# How Many Terms Does a Dirac Energy Need?

Take one electron in the 1S state around a fixed point nucleus of charge $Z$. The Dirac equation gives its energy exactly, yet calculations often expand that energy in powers of the fine-structure constant $\alpha$. Three truncations compete below. In each coloured band, the named one is the shortest sum that meets the allowed error.

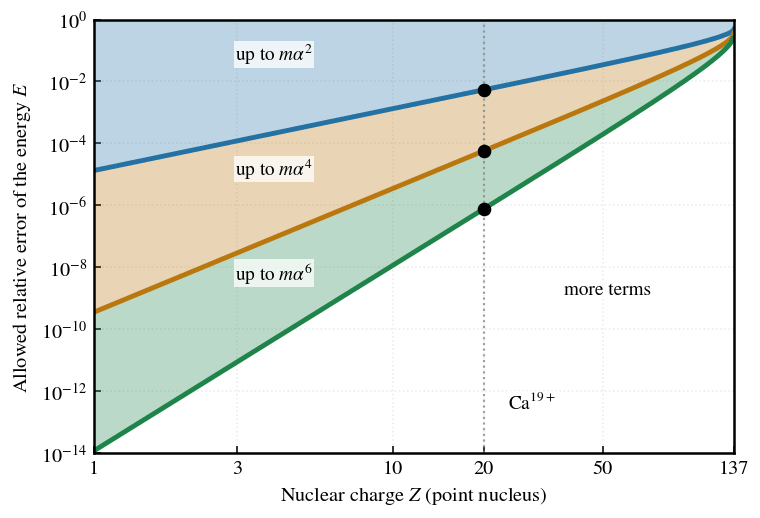

**Start from the exact energy.** Counted from the rest energy, with $m$ the electron mass and $y=(Z\alpha)^2$,

$$E=mc^2\left(\sqrt{1-y}-1\right)=-mc^2\left(\frac y2+\frac{y^2}{8}+\frac{y^3}{16}+\frac{5y^4}{128}+\dots\right).$$

The terms are of order $m\alpha^2$, $m\alpha^4$, $m\alpha^6$ and $m\alpha^8$ (in units with $c=1$). All have the same sign, so every truncation binds the electron too weakly.

**Divide the first omitted term by the leading one.** For small $y$ the relative errors are

$$\frac y4,\qquad \frac{y^2}{8},\qquad \frac{5y^3}{64}.$$

Since $y\propto Z^2$, the boundaries are power laws with exponents 2, 4 and 6. Check this between $Z=1$ and $Z=10$: the blue line climbs two decades, and the other two climb in proportion.

**Now fix the tolerance and vary the ion.** Follow the $10^{-4}$ gridline from the left. The leading term alone suffices until just short of $Z=3$. The $m\alpha^4$ sum then takes over, and lasts until slightly beyond the dotted line. Where the gridline meets the green curve, even the third sum runs out.

The exponents also set the price of precision. Make the tolerance 100 times stricter, and the largest usable $Z$ falls by a factor of 10 for the shortest sum, but only by $100^{1/4}\approx3.2$ and $100^{1/6}\approx2.2$ for the longer ones. These factors hold on the straight parts of the curves.

**Why the curves bend and crowd together.** Compare the vertical gaps at the three black dots with those at the right edge. Each extra order divides the error by roughly $2/y$, then $8/(5y)$. That is a large gain while $y$ is small, but it fades as $y$ approaches 1. There the exact energy is $-mc^2$, while the three sums give $\tfrac12$, $\tfrac58$ and $\tfrac{11}{16}$ of it. The errors are therefore $\tfrac12$, $\tfrac38$ and $\tfrac5{16}$: two additional orders do not even halve the first error.

The final upturn comes from the square root, whose slope becomes infinite at $y=1$. No finite polynomial in $y$ can copy that, and beyond this point the series diverges.

**What the choice means for a real ion.** The bands rank truncations of this model's energy. In hydrogen and Ca$^{19+}$, nuclear recoil, nuclear size and radiative shifts together exceed the $m\alpha^6$ term, so that term improves a prediction only once those effects are included too.